Next we should stretch H₂ and find the bond length at which the induced field stops mattering for the polarizability $\alpha$ along the bond. The starting point is restricted Hartree–Fock in the minimal STO-3G basis at 1.40 bohr, with one occupied orbital $i$ and one empty orbital $a$. "Coupled" means that the displaced electrons may change the mean field.

On the map, follow the bottom edge and compare how far the contours 2 and 4 start from the foot of the pink line. Halving that distance doubles the response. The same rule holds at any height: with $d$ the horizontal distance to the pink line,

$$\frac{\alpha_\text{coupled}}{\alpha_\text{uncoupled}}=\frac1d,\qquad d=1+\frac{3K-J}{\varepsilon_a-\varepsilon_i}.$$

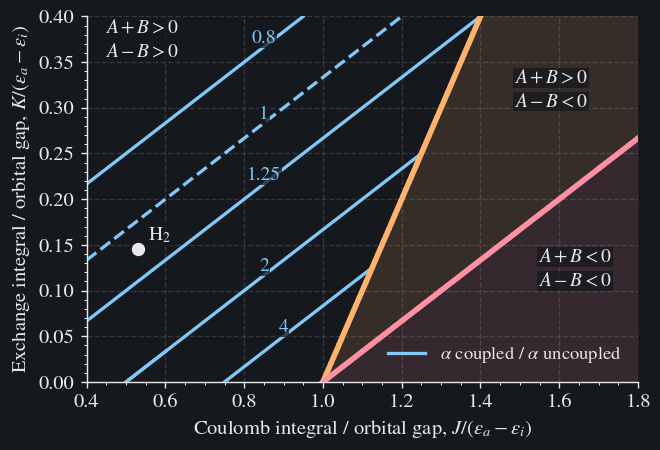

From the H₂ point, $d$ is about 0.9, so coupling adds roughly 10%. On the dashed line $d=1$. Extended downwards, that line runs through the origin, so its slope alone fixes the ratio $K/J$ at which coupling cancels, whatever the orbital gap.

Stretching must take H₂ across it. As the atoms separate, the two orbitals acquire the same density, half on each atom, and $K/J$ tends to 1.

**Plan**

1. Increase the bond length from 1.40 bohr in steps of 0.2 bohr. Record $J$, $K$ and the gap, and plot each point on the map, extending the axes if needed.
2. Predict $\alpha_\text{coupled}$ from $d$ and the uncoupled value, before running any calculation in a field.
3. Test the prediction with converged energies at small fields along the bond. Continue until two successive points bracket the dashed line, then refine between them.
4. At each length, check the sign of $\varepsilon_a-\varepsilon_i-J-K$. Once it is negative, a spin-unrestricted solution lies lower, an instability this map doesn't show. From there the scan still tests the scaling, but no longer describes the ground state of stretched H₂.

Beyond the crossing, the uncoupled formula should overestimate $\alpha$.